Exact-exchange calculations need products of pairs of orbitals. One way to save work is to sample each product at a few points and rebuild it from there. How far apart should the points be?

Take a model small enough to solve by hand: a ring of length $L$ with two orbitals, whose smooth periodic parts are $u_1=\alpha/\sqrt L$ and $u_2=(\alpha/\sqrt L)\,e^{2\pi i x/L}$, with $\alpha$ a real amplitude. Their products contain only a constant, a cosine and a sine of period $L$. Three unknown coefficients need three samples, placed here at $0$ and $\pm s$. With exact samples, any $s$ between $0$ and $L/2$ returns the exact product, which is why the curves in panel (a) coincide.

Now let the middle sample be wrong by $\varepsilon$. The fit must absorb $\varepsilon$ at $x=0$ while staying fixed at $\pm s$, so its error is

$$\varepsilon\,\frac{\cos(2\pi x/L)-\cos(2\pi s/L)}{1-\cos(2\pi s/L)}.$$

Close points make the denominator small. For $s=L/12$, the error at $x=\pm L/2$ is $-\varepsilon\,(1.866/0.134)\approx-14\,\varepsilon$. For $s=L/3$ it is only $-\varepsilon/3$. Compare the two fits at the outer edges of panel (b), where $\varepsilon=0.05$ in the plotted units.

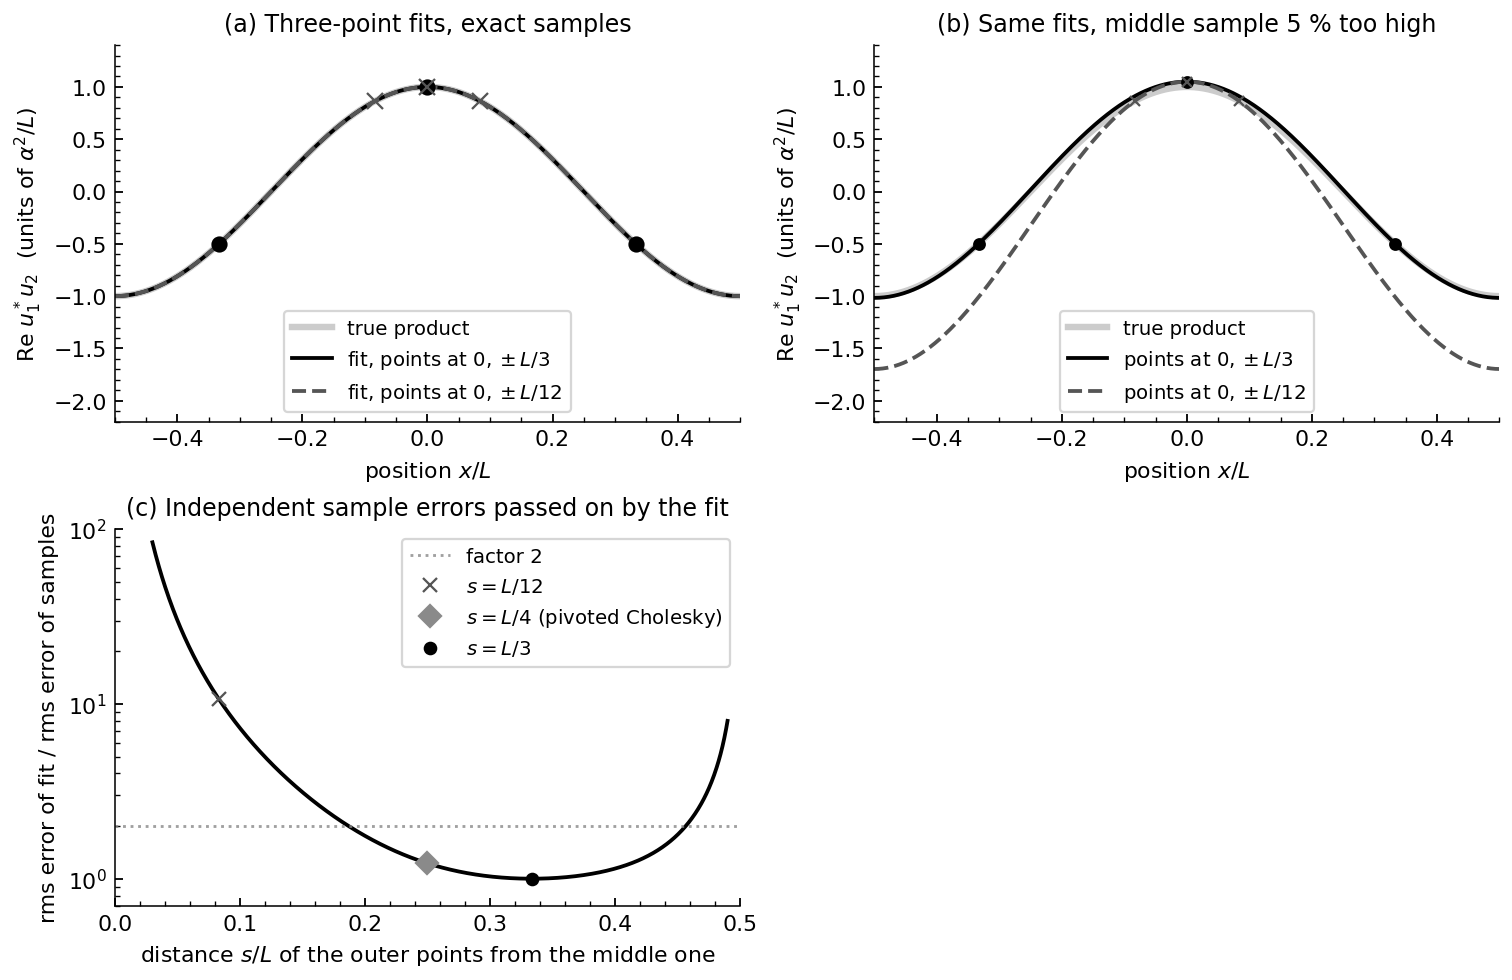

Panel (c) gives all three samples independent errors of equal rms size and averages the resulting error over the ring. Its two steep sides have different causes.

- **Left side:** the samples crowd together, and the cosine must be inferred from a tiny difference in height that shrinks as $s^2$. Halving a small $s$ therefore makes the amplification about four times larger.
- **Right side:** on a ring, $+L/2$ and $-L/2$ are the same place. As the outer points merge, they stop distinguishing a sine from zero. Here the amplification grows as the inverse of the remaining distance $L/2-s$.

The minimum lies where the three points are equally spaced around the ring. The constant, cosine and sine are then orthogonal on the samples as well as on the whole ring, so the fit passes on the rms error unchanged.

To choose $s$, divide the error you can tolerate in the product by the error of your samples, and find that ratio on the vertical axis of (c). Every $s$ where the curve lies below it will do. For samples good to 1 % and a product needed to 2 %, the dotted line applies, and its two crossings with the curve bound your range. Staying at $L/12$ would instead require samples good to about 0.2 %.

If you can place the points freely, take $L/3$. Pivoted Cholesky, an automatic selection that adds points one at a time without moving earlier ones, arrives at the diamond. Its height above the minimum is the price of that convenience, and it fits well within the 2 % budget.

These distances hold for products with just these three harmonics; richer products need more points.